\section*{Infinite-$U$ Gutzwiller energy and ferromagnetism}

\subsection*{Problem 1. The hopping factor}

\textbf{Lecturer.} Take the one-band Hubbard model at zero temperature,
\begin{equation}
H=\sum_{i\neq j,s}t_{ij}c^\dagger_{is}c_{js}+U\sum_i n_{i\uparrow}n_{i\downarrow},
\end{equation}
on a lattice of equivalent sites, with real symmetric hopping and $U>0$. All energies are per site. We compare homogeneous states with spin densities $n_\uparrow=(n+m)/2$ and $n_\downarrow=(n-m)/2$, where $0<n<1$ and $0\le m\le n$. The state $m=0$ is the paramagnet, and $m=n$ is the saturated ferromagnet.

Let $\rho(\varepsilon)$ be the density of states per site and spin, normalised to one and positive throughout a single energy interval. Filling one spin band to the fraction $x$ defines a Fermi level $\mu(x)$ and a band energy $e_0(x)$:
\begin{equation}
x=\int_{-\infty}^{\mu(x)}\rho\,d\varepsilon,\qquad
e_0(x)=\int_{-\infty}^{\mu(x)}\varepsilon\rho\,d\varepsilon=\int_0^x\mu(x')\,dx'.
\end{equation}
The hopping matrix has zero trace, so $e_0(1)=0$. Since $\mu$ increases, $e_0$ is strictly convex, and it is negative between $x=0$ and $x=1$.

The Gutzwiller approximation starts from the Fermi sea and reweights its configurations until a site is doubly occupied with probability $d$. It multiplies the band energy of spin $s$ by a factor $q_s$: the hopping amplitude for statistically independent sites, divided by its value in the Fermi sea. Find $q_s$ and the energy.

\paragraph{Solution.}
\textbf{Student.} A site is doubly occupied with probability $d$, holds a lone spin $s$ with $p_s=n_s-d$, and is empty with $p_0=1-n+d$. I would multiply the probabilities of the two sites before the hop.

\textbf{Lecturer.} A hop connects two different configurations, and each enters with its amplitude, the square root of its probability. Removing spin $s$ turns a lone spin into an empty site, or a double occupancy into a lone opposite spin $\bar s$. One site therefore contributes
\begin{equation}
A_s=\sqrt{p_0p_s}+\sqrt{p_{\bar s}\,d}.
\end{equation}
The receiving site runs through the reverse steps and contributes the same factor. In the Fermi sea $d=n_\uparrow n_\downarrow$, and the two terms are $\sqrt{n_s(1-n_s)}$ times $1-n_{\bar s}$ and $n_{\bar s}$, which add up to $\sqrt{n_s(1-n_s)}$. Hence
\begin{equation}\label{eq:q}
q_s=\frac{\left[\sqrt{(1-n+d)(n_s-d)}+\sqrt{(n_{\bar s}-d)\,d}\right]^2}{n_s(1-n_s)},
\end{equation}
and the energy to be minimised over $d$ is
\begin{equation}\label{eq:EG}
E_G=\sum_s q_s\,e_0(n_s)+Ud.
\end{equation}
An empty spin band contributes nothing to the sum.

\textbf{Student.} You have not shown that the sites are independent.

\textbf{Lecturer.} That is the premise of the approximation. Every comparison below is a comparison of the energies \eqref{eq:EG} among homogeneous states.

\subsection*{Problem 2. The limit of infinite repulsion}

\textbf{Lecturer.} Find the minimum of \eqref{eq:EG} for $U\to\infty$ at fixed $n$ and $m$.

\paragraph{Solution.}
\textbf{Student.} I do not trust setting $d=0$. When both spins are present, the square in \eqref{eq:q} has a cross term proportional to $\sqrt d$. At small $d$ its gain beats the cost $Ud$, however large $U$ is.

\textbf{Lecturer.} Correct, so we must take a limit. The Cauchy--Schwarz inequality gives
\begin{equation}
A_s^2\le(p_0+p_{\bar s})(p_s+d)=(1-n_s)\,n_s,
\end{equation}
so $0\le q_s\le1$. Call the first term of \eqref{eq:EG} $K(d)$. It lies between $K_0=\sum_s e_0(n_s)$ and zero. At the optimal value $d_*$ the energy cannot exceed its value at $d=0$, so
\begin{equation}
K_0+Ud_*\le K(d_*)+Ud_*\le K(0)\le0.
\end{equation}
Thus $d_*\le|K_0|/U$, which tends to zero. The minimum is trapped between $K(d_*)$ and $K(0)$, and $K$ is continuous, so the minimum tends to $K(0)$ and $Ud_*$ tends to zero. At $d=0$ the numerator of \eqref{eq:q} is $(1-n)n_s$, and we obtain
\begin{equation}\label{eq:main}
q_s=\frac{1-n}{1-n_s},\qquad
E(m)=(1-n)\sum_s\frac{e_0(n_s)}{1-n_s}.
\end{equation}
The factor $q_s$ is the probability that the target site is empty, divided by the probability that the Pauli principle alone would admit the electron. The paramagnet and the saturated state have the energies
\begin{equation}\label{eq:ends}
E_P=\frac{1-n}{1-n/2}\,2e_0(n/2),\qquad E_F=e_0(n).
\end{equation}
The second is an eigenvalue of $H$ at any $U$, because a fully polarised Fermi sea has no double occupancy. By Nagaoka-type ferromagnetism we shall mean that $E(m)$ is lowest at $m=n$, so that the hopping energy selects the saturated state.

\textbf{Student.} Something is wrong. If I shift the band by a constant $C$, then $e_0(n_s)$ gains $Cn_s$, and \eqref{eq:main} gains a term that depends on $m$. The magnetism cannot depend on my zero of energy.

\textbf{Lecturer.} A constant shift is an on-site term. It moves no electron, so it is not multiplied by $q_s$, and it adds $Cn$ for every $m$. In \eqref{eq:main} the band energies must be measured from the centre of gravity of the band, which is the condition $e_0(1)=0$.

\subsection*{Problem 3. The rectangular band}

\textbf{Lecturer.} Evaluate $E(m)$ for $\rho=1/W$ on the interval $|\varepsilon|\le W/2$.

\paragraph{Solution.}
\textbf{Student.} The Fermi level is linear in the filling, so
\begin{equation}
\mu(x)=W\left(x-\tfrac12\right),\qquad e_0(x)=-\frac W2\,x(1-x).
\end{equation}
The factor $1-n_s$ cancels in \eqref{eq:main}, and the remaining sum is $n_\uparrow+n_\downarrow=n$:
\begin{equation}\label{eq:rect}
E(m)=-\frac W2\,n(1-n).
\end{equation}
But $m$ has disappeared. Polarising moves electrons to higher levels, and that must cost energy.

\textbf{Lecturer.} It does in the uncorrelated band, where
\begin{equation}
K_0=-\frac W2\left(n-\frac{n^2+m^2}{2}\right)
\end{equation}
rises by $Wm^2/4$. At infinite $U$ polarising also changes the hopping factors. As $m$ goes from zero to $n$, the majority factor rises from $(1-n)/(1-n/2)$ to one, while the minority factor falls towards $1-n$ and acts on ever fewer electrons. For the rectangle these changes cancel the band cost: each electron contributes $-W(1-n)/2$, whatever its spin. All magnetisations are degenerate, at every filling.

\subsection*{Problem 4. A criterion from the shape of the band}

\textbf{Lecturer.} Find the minimum of $E(m)$ when $\rho$ decreases strictly across the band, and when it increases strictly.

\paragraph{Solution.}
\textbf{Student.} The denominator $1-n_s$ spoils the argument I know. The function $e_0$ is convex for every band, but I cannot say that of $e_0(x)/(1-x)$.

\textbf{Lecturer.} Use the centre of gravity again. Since $e_0(1)=0$, the filled and the empty levels have opposite total energies. Therefore
\begin{equation}\label{eq:h}
h(x)\equiv-\frac{e_0(x)}{1-x}=\frac1{1-x}\int_x^1\mu(x')\,dx'
\end{equation}
is the mean energy of the empty levels, and
\begin{equation}\label{eq:Eh}
E(m)=-(1-n)\left[h(n_\uparrow)+h(n_\downarrow)\right].
\end{equation}
Differentiating at fixed $n$ gives
\begin{equation}\label{eq:slope}
\frac{dE}{dm}=-\frac{1-n}{2}\left[h'(n_\uparrow)-h'(n_\downarrow)\right].
\end{equation}
For $m>0$ the slope is negative if $h$ is strictly convex, and positive if $h$ is strictly concave.

\textbf{Student.} That trades one unknown curvature for another.

\textbf{Lecturer.} Substitute $x'=1-u+ux$ in \eqref{eq:h}, which fixes the limits:
\begin{equation}\label{eq:avg}
h(x)=\int_0^1\mu(1-u+ux)\,du.
\end{equation}
For each $u>0$ the argument is an increasing linear function of $x$. If $\mu$ is strictly convex, so is the integrand as a function of $x$, and so is its average $h$. The same holds for concavity. Finally, the definition of $\mu$ gives
\begin{equation}
\mu'(x)=\frac1{\rho(\mu(x))}.
\end{equation}
If $\rho$ decreases strictly with energy, $\mu'$ increases, $h$ is strictly convex, and $E$ falls all the way to $m=n$. If $\rho$ increases strictly, $h$ is strictly concave and the minimum is at $m=0$. Both statements hold for every $0<n<1$. The rectangle, with linear $\mu$ and linear $h$, is the border between the two cases.

\subsection*{Problem 5. Tilting the rectangle}

\textbf{Lecturer.} Find how much energy is at stake for the family of bands
\begin{equation}
\mu(x)=W\left[x-\tfrac12+\lambda\left(x^2-x+\tfrac16\right)\right],\qquad|\lambda|\le1.
\end{equation}

\paragraph{Solution.}
\textbf{Student.} The added term integrates to zero and has equal values at $x=0$ and $x=1$. The centre of gravity thus stays at zero and the width stays $W$. At the Fermi level $1/\rho=W[1+\lambda(2x-1)]$, so positive $\lambda$ piles up states at the lower edge. I would expect a minimum tilt to be needed before the system polarises.

\textbf{Lecturer.} Integrate and see. We have
\begin{equation}
e_0(x)=-x(1-x)\,W\left[\frac12+\frac\lambda6(2x-1)\right],
\end{equation}
and $h$ is this expression with the factor $-(1-x)$ removed. With $2(n_\uparrow^2+n_\downarrow^2)=n^2+m^2$, equation \eqref{eq:Eh} becomes
\begin{equation}
E(m)=-\frac W2\,n(1-n)-\frac{\lambda W}{6}(1-n)\left[m^2-n(1-n)\right],
\end{equation}
so that
\begin{equation}
E(m)-E(0)=-\frac{\lambda W}{6}(1-n)\,m^2.
\end{equation}
There is no threshold, because the tilt acts on the degenerate energy \eqref{eq:rect}. Any positive $\lambda$ gives saturation, and any negative $\lambda$ gives the paramagnet. At $\lambda=1$ we have $\mu=W(x^2-1/3)$, and
\begin{equation}
\rho(\varepsilon)=\frac1{2\sqrt{W(\varepsilon+W/3)}}
\end{equation}
has an inverse-square-root peak at the lower edge. Saturation then gains $Wn^2(1-n)/6$.

\subsection*{Problem 6. Does the filling matter?}

\textbf{Student.} Stretching any band by a positive factor multiplies $E(m)$ by that factor and leaves its minimum in place. The filling dropped out of the criterion as well. So the shape alone decides.

\textbf{Lecturer.} The width drops out for every band, but we removed the filling by assuming a monotonic $\rho$. Test your claim by comparing $E_F$ and $E_P$ for $1/2\le n<1$ in the triangular band
\begin{equation}
\rho(\varepsilon)=\frac1B\left(1-\frac{|\varepsilon|}{B}\right),\qquad|\varepsilon|\le B.
\end{equation}

\paragraph{Solution.}
\textbf{Student.} In the lower half $x=(1+\mu/B)^2/2$, so $\mu=B(\sqrt{2x}-1)$ and
\begin{equation}
e_0(x)=-Bx\left(1-\tfrac23\sqrt{2x}\right),\qquad x\le\tfrac12.
\end{equation}
The band is symmetric, so the upper half follows from $e_0(x)=e_0(1-x)$. Inserting this in \eqref{eq:ends} gives $E_F-E_P=(1-n)B\,b(n)$, with
\begin{equation}
b(n)=\frac{n\left(1-\frac23\sqrt n\right)}{1-n/2}-1+\frac23\sqrt{2(1-n)}.
\end{equation}
I find $b(1/2)=$ 0.0191, which is positive, while $b$ tends to $-1/3$ as $n\to1$. The sign changes.

\textbf{Lecturer.} The two energies cross at $n=$ 0.667. At $n=1/2$ the saturated state is not the minimum, and close to $n=1$ the paramagnet is not, although the shape is the same. In general shape and filling decide together. For a strictly monotonic density of states, the direction of its slope settles the question at all fillings below one.

\subsection*{Problem 7. An fcc-type band}

\textbf{Lecturer.} Take the points of the $D$-dimensional integer lattice whose coordinates have an even sum. Connect each to the $2D(D-1)$ neighbours reached by changing two coordinates by $\pm1$, with $t_{ij}=-t$ and $t>0$. For $D=3$ this is the fcc lattice with its 12 neighbours. For an electron density $1<n_e<2$, find the magnetic state at infinite $U$, using the band obtained for $D\to\infty$.

\paragraph{Solution.}
\textbf{Student.} Equation \eqref{eq:main} cannot apply. With more than one electron per site, $d$ is at least $n_e-1$.

\textbf{Lecturer.} Use holes, by exchanging $c_{is}$ and $c^\dagger_{is}$. The hopping changes sign. In terms of the hole occupations $\nu_{is}=1-n_{is}$, the interaction is
\begin{equation}
Un_{i\uparrow}n_{i\downarrow}=U\nu_{i\uparrow}\nu_{i\downarrow}+U(1-\nu_{i\uparrow}-\nu_{i\downarrow}).
\end{equation}
The last term gives $U(1-n)$ per site, where $n=2-n_e$ is now the hole density. It does not depend on $m$, and we measure energies from it. The holes obey a Hubbard model with $n<1$, the same magnitude of magnetisation and an inverted band, so \eqref{eq:main} applies to them. Summing over the neighbours gives their dispersion,
\begin{equation}
\varepsilon(\mathbf k)=4t\sum_{a<b}\cos k_a\cos k_b
=2t\Big[\Big(\sum_a\cos k_a\Big)^2-\sum_a\cos^2k_a\Big].
\end{equation}

\textbf{Student.} I see no peak in that.

\textbf{Lecturer.} Treat the $k_a$ as independent and uniform on $[-\pi,\pi]$. Each cosine has mean zero and mean square $1/2$, so the mean square band energy is $t_*^2=2D(D-1)t^2$. Hold $t_*$ fixed as $D\to\infty$, so that $tD\to t_*/\sqrt2$. By the central limit theorem, $y=\sqrt{2/D}\sum_a\cos k_a$ becomes a standard normal variable. By the law of large numbers, $(2/D)\sum_a\cos^2k_a$ tends to one. Hence
\begin{equation}
\varepsilon=\frac{t_*}{\sqrt2}\,(y^2-1).
\end{equation}
Changing variables from $y$ to $\varepsilon$, with both signs of $y$ counted, gives
\begin{equation}\label{eq:fcc}
\rho(\varepsilon)=\frac{e^{-w/2}}{t_*\sqrt{\pi w}},\qquad w=1+\frac{\sqrt2\,\varepsilon}{t_*}>0.
\end{equation}
This is our fcc-type model band. It has an inverse-square-root peak at the lower edge for holes, which is the upper edge for electrons. Both $e^{-w/2}$ and $w^{-1/2}$ decrease strictly, so Problem 4 gives $m=n$ at every hole density between zero and one.

For the energies, fill the levels with $|y|<y_x$. The derivative of $-y\,e^{-y^2/2}$ is $(y^2-1)e^{-y^2/2}$, so
\begin{equation}\label{eq:e0fcc}
x=\mathrm{erf}\left(\frac{y_x}{\sqrt2}\right),\qquad
e_0(x)=-\frac{t_*}{\sqrt\pi}\,y_x\,e^{-y_x^2/2}.
\end{equation}

\subsection*{Problem 8. A one-band model of nickel}

\textbf{Lecturer.} Model nickel by holes in the band \eqref{eq:fcc}, with an assumed energy scale $t_*=$ 1 eV. Count one Bohr magneton per unpaired spin, and use the compiled spin moment of 0.57 $\mu_B$ per atom (Ekholm 2018). Fix the hole density and find the energy gained by saturation at infinite $U$. Then find what happens with the same density of electrons instead of holes, and how large $U$ must be for the saturated hole state to lie below the paramagnet.

\paragraph{Solution.}
\textbf{Student.} Problem 7 gives $m=n$, so $n=$ 0.57 and $n_e=$ 1.43. But then the model reproduces the moment because we put it in.

\textbf{Lecturer.} Yes, the moment fixes the filling. What we derive is that saturation minimises the energy at this filling, and by how much. These energies rest on the assumed band and the assumed $t_*$, and they belong to the model.

The first of equations \eqref{eq:e0fcc} gives $y_n=$ 0.789 and $y_{n/2}=$ 0.365. The second then gives $e_0(n)=$ −326 meV and $2e_0(n/2)=$ −385 meV. Repeating the step for $x=3n/4$ and $x=n/4$, and using \eqref{eq:main}, we get
\begin{center}
\begin{tabular}{cccc}
$m/n$ & $q_\uparrow$ & $q_\downarrow$ & $E$ (meV)\\
\hline
$0$ & 0.601 & 0.601 & −232\\
$1/2$ & 0.751 & 0.501 & −254\\
$1$ & $1$ & -- & −326
\end{tabular}
\end{center}
The energy falls with $m$, as \eqref{eq:slope} requires.

\textbf{Student.} Yet the bare band energy is lower for the paramagnet than for the saturated state.

\textbf{Lecturer.} Separate the two effects. With $q=(1-n)/(1-n/2)$, equation \eqref{eq:ends} reads
\begin{equation}
E_F-E_P=\left[e_0(n)-2e_0(n/2)\right]-(1-q)\,|2e_0(n/2)|.
\end{equation}
The bracket is the cost of putting all holes into one spin band, 59.3 meV. The second term is the hopping energy that the paramagnet loses by avoiding double occupancy, 154 meV. The loss is larger, and saturation wins by 94.3 meV per site. In a rectangular band the two terms would be equal.

\textbf{Student.} Perhaps any large peak does that, wherever it lies.

\textbf{Lecturer.} The case of electrons answers you. Put electrons of density $n=$ 0.57 on the same lattice, so that the peak lies at the far edge of their band. Their Fermi level at filling $x$ is $-\mu(1-x)$, where $\mu$ belongs to the hole band. Integrating and using $e_0(1)=0$ shows that their band energy is $e_0(1-x)$. Then
\begin{equation}
E_F-E_P=e_0(1-n)-2q\,e_0(1-n/2),
\end{equation}
which is positive and equals 137 meV. Their density of states increases strictly, so by Problem 4 the paramagnet is the minimum. The same peak gives opposite results on the two sides of half filling.

Replacing holes by electrons reverses the sign of the slope \eqref{eq:slope} at every $m>0$, as the figure shows by plotting $E(m)-E(0)$ from \eqref{eq:main} for the fcc-type band at infinite $U$, with $n=$ 0.57 and $t_*=$ 1 eV. The energy of the holes falls steadily and ends 94.3 meV below their paramagnet at saturation, while that of the electrons rises by 137 meV. The rectangular band, in which all magnetisations are degenerate, is the horizontal line between them.

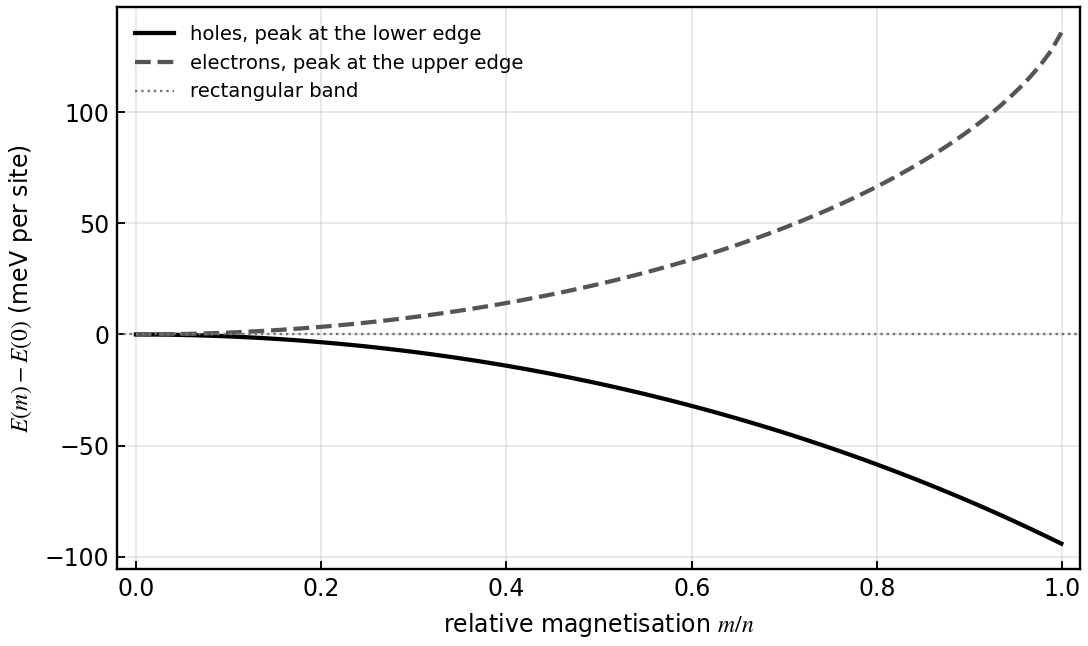

\textbf{Student.} Back to the holes, then. The gain might need an infinite $U$ to exist at all.

\textbf{Lecturer.} Return to \eqref{eq:EG}. The saturated energy is $e_0(n)$ at any $U$. For $m=0$, equation \eqref{eq:q} gives
\begin{equation}
q(d)=\frac{(n/2-d)\left(\sqrt{1-n+d}+\sqrt d\right)^2}{(n/2)(1-n/2)},
\end{equation}
where $d$ is the probability of two holes on a site. The paramagnet lies above the saturated state if $2q(d)e_0(n/2)+Ud>e_0(n)$ for every allowed $d$. We have just shown this for $d=0$. For the other values it requires $U>U_*$, with
\begin{equation}
U_*=\max_{0<d\le n/2}\frac{e_0(n)-2q(d)\,e_0(n/2)}{d}.
\end{equation}
Numerically the maximum lies at $d=$ 0.046 and gives $U_*=$ 0.95 eV. This is the crossing of the two states $m=0$ and $m=n$, so their order survives at every finite $U$ above it.

At infinite $U$ we have compared all magnetisations. Within the Gutzwiller approximation for homogeneous states at zero temperature, the one-band nickel model with 0.57 holes per site is a saturated ferromagnet, 94.3 meV per site below its paramagnet, because its hole density of states falls strictly from the peak at the band edge.